# From repeated activation to a long-open row: a wrong time to failure and its repair

## Model and activation count

An aggressor row of a DRAM is cycled periodically, open for a time $t_{\rm on}$ and closed for a time $t_{\rm off}$, with the switching edges included in these times. A neighbouring victim cell, restored at time zero, fails when it has lost the critical charge $Q_c$. Each activation removes a charge $q_h$ at its edges, and a current $I_p$ drains the cell while the row is open.

We take $Q_c$, $q_h$ and $I_p$ to be positive and independent of the timing and of the charge already lost. Other leakage and recovery are left out, losses are treated as deterministic means, and the number of activations as continuous.

Since $N$ activations remove $N(q_h+I_pt_{\rm on})$, the threshold count is

$$N_{\rm th}=\frac{Q_c}{q_h+I_pt_{\rm on}},\qquad \frac{d\ln N_{\rm th}}{d\ln t_{\rm on}}=-\frac{t_{\rm on}}{t_{\rm on}+t_x},\qquad t_x\equiv\frac{q_h}{I_p}. \tag{1}$$

The count is flat for $t_{\rm on}\ll t_x$, where repeated activation causes the loss. Its log–log slope tends to $-1$ for $t_{\rm on}\gg t_x$, where the open row causes it.

For a model cell at 50 °C, assume $Q_c$ = 5 fC, $q_h$ = 10⁻¹⁹ C and $I_p$ = 0.2 pA, so that $t_x$ = 500 ns. The fast cycle has $t_{\rm on}$ = 35 ns and $t_{\rm off}$ = 15 ns. In this cycle edge injection supplies 93.5 % of the loss. The victim is refreshed every 64 ms.

## The wrong attempt

**The following argument is wrong.** Failure takes $N_{\rm th}$ activations, each lasting $t_{\rm on}$, so the time to failure is

$$T_{\rm w}=N_{\rm th}t_{\rm on}=\frac{Q_ct_{\rm on}}{q_h+I_pt_{\rm on}}.\qquad\text{(wrong)} \tag{2}$$

Differentiation gives

$$\frac{dT_{\rm w}}{dt_{\rm on}}=\frac{Q_cq_h}{(q_h+I_pt_{\rm on})^2}>0.$$

The attempt concludes that the fast cycle upsets the cell in 1.64 ms, and that holding the row open longer delays failure whatever the closed time.

## The symptom

Let $t_{\rm on}\to0$ at fixed $t_{\rm off}$. Equation (2) gives $T_{\rm w}\to0$, while Eq. (1) still demands $Q_c/q_h$ = 50000 activations. The closed intervals between them take a total time $Q_ct_{\rm off}/q_h$, which does not vanish.

More generally, the elapsed time cannot be less than $N_{\rm th}t_{\rm off}$, and Eq. (2) breaks this bound whenever $t_{\rm on}<t_{\rm off}$. The charge budget fails for the fast cycle too: the 3.27 × 10⁴ cycles that fit into $T_{\rm w}$ remove just 70 % of $Q_c$.

## The faulty line

The error is the first equality of Eq. (2), which uses $t_{\rm on}$ as the cycle period. The closed interval removes no charge and is rightly absent from $N_{\rm th}$, but it takes time. The period is $t_{\rm on}+t_{\rm off}$, and $T_{\rm w}$ is merely the accumulated open time.

## The mended derivation

With the full period, the time to failure in the absence of refresh is

$$T=N_{\rm th}(t_{\rm on}+t_{\rm off})=\frac{Q_c}{I_p}\,\frac{t_{\rm on}+t_{\rm off}}{t_{\rm on}+t_x}. \tag{3}$$

It tends to $Q_ct_{\rm off}/q_h$ as $t_{\rm on}\to0$, which removes the symptom, and to $Q_c/I_p$ = 25 ms as $t_{\rm on}\to\infty$. At fixed closed time,

$$\frac{\partial T}{\partial t_{\rm on}}=Q_c\,\frac{(q_h+I_pt_{\rm on})-I_p(t_{\rm on}+t_{\rm off})}{(q_h+I_pt_{\rm on})^2}=\frac{Q_c\,(q_h-I_pt_{\rm off})}{(q_h+I_pt_{\rm on})^2}. \tag{4}$$

Hence **the time to failure falls with $t_{\rm on}$ if and only if $I_pt_{\rm off}>q_h$**, that is, $t_{\rm off}>t_x$. At $t_{\rm off}=t_x$ it is independent of $t_{\rm on}$.

The mean loss current shows why:

$$\frac{Q_c}{T}=\frac{t_{\rm on}\,I_p+t_{\rm off}\,(q_h/t_{\rm off})}{t_{\rm on}+t_{\rm off}}.$$

This is a weighted average of $I_p$ and $q_h/t_{\rm off}$. Lengthening $t_{\rm on}$ shifts weight to $I_p$, which raises the average when $I_p$ is the larger of the two. The slip amounts to setting $t_{\rm off}=0$, which excludes that case.

Does holding the row open longer hasten or delay failure? Plotted against $t_{\rm on}$ for the model cell, the time $T$ of Eq. (3) rises for $t_{\rm off}$ = 15 ns, is flat for $t_{\rm off}=t_x$ = 500 ns and falls for $t_{\rm off}$ = 2000 ns, with the common limit $Q_c/I_p$ = 25 ms. The wrong $T_{\rm w}$ always rises and stays below the 64 ms refresh interval, whereas the correct curve for the longest closed time lies above that interval at short open times.

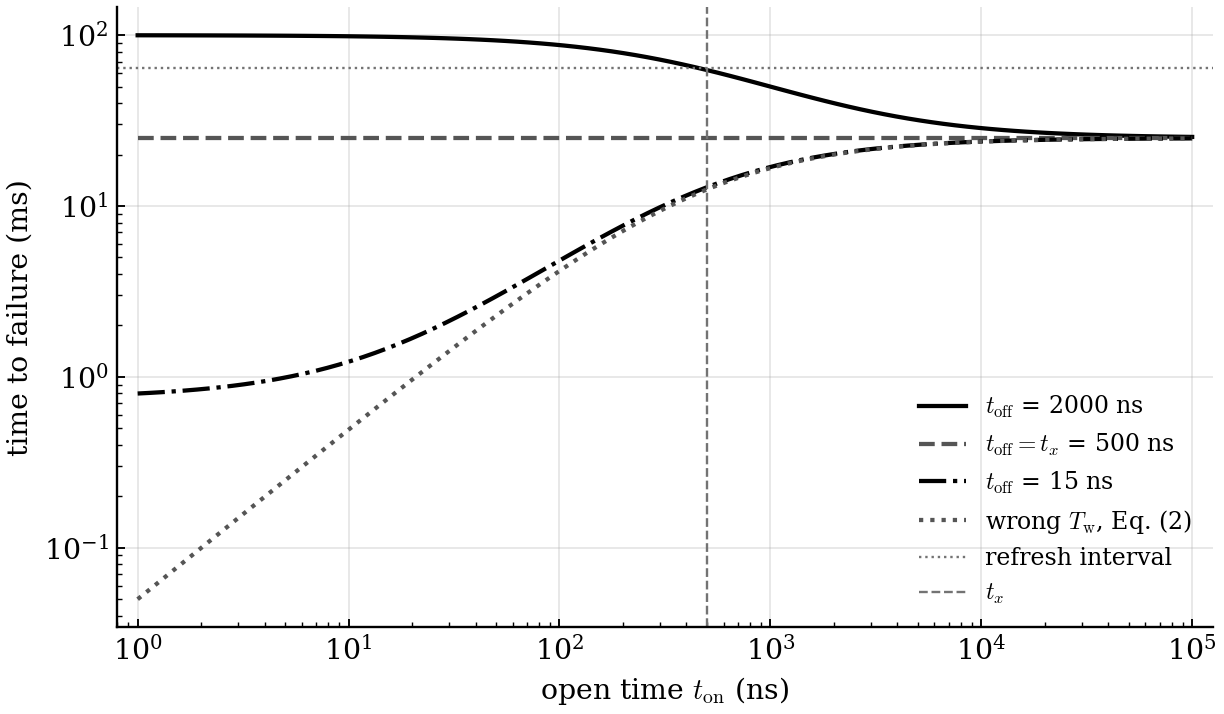

## Size of the error

Dividing Eq. (2) by Eq. (3) gives a relative error that contains none of the cell parameters:

$$\frac{T_{\rm w}-T}{T}=-\frac{t_{\rm off}}{t_{\rm on}+t_{\rm off}}. \tag{5}$$

For the model cell, two open times and two closed times give the following values.

| $t_{\rm off}$ (ns) | $t_{\rm on}$ (ns) | $N_{\rm th}$ | Wrong $T_{\rm w}$ (ms) | Correct $T$ (ms) | Error (%) |
|---|---|---|---|---|---|
| 15 | 35 | 4.67 × 10⁴ | 1.64 | 2.34 | −30 |
| 15 | 5000 | 4550 | 22.7 | 22.8 | −0.299 |
| 2000 | 35 | 4.67 × 10⁴ | 1.64 | 95.1 | −98.3 |
| 2000 | 5000 | 4550 | 22.7 | 31.8 | −28.6 |

In the fast cycle, shown in the first row, the slip underestimates the time to failure by 30 %. Here $I_pt_{\rm off}/q_h$ = 0.030, below 1, so $T$ does rise with $t_{\rm on}$ and the trend does not expose the mistake. The rise between the first two rows is nevertheless overstated: a factor of 13.9 in place of 9.76.

With the longer closed time, $I_pt_{\rm off}/q_h$ = 4.0, above 1, and the predicted trend has the wrong sign. The attempt has the cell fail within the 64 ms refresh interval at both open times. By Eq. (3), the cell survives the short openings, which would need 95.1 ms, and fails under the long ones after 31.8 ms.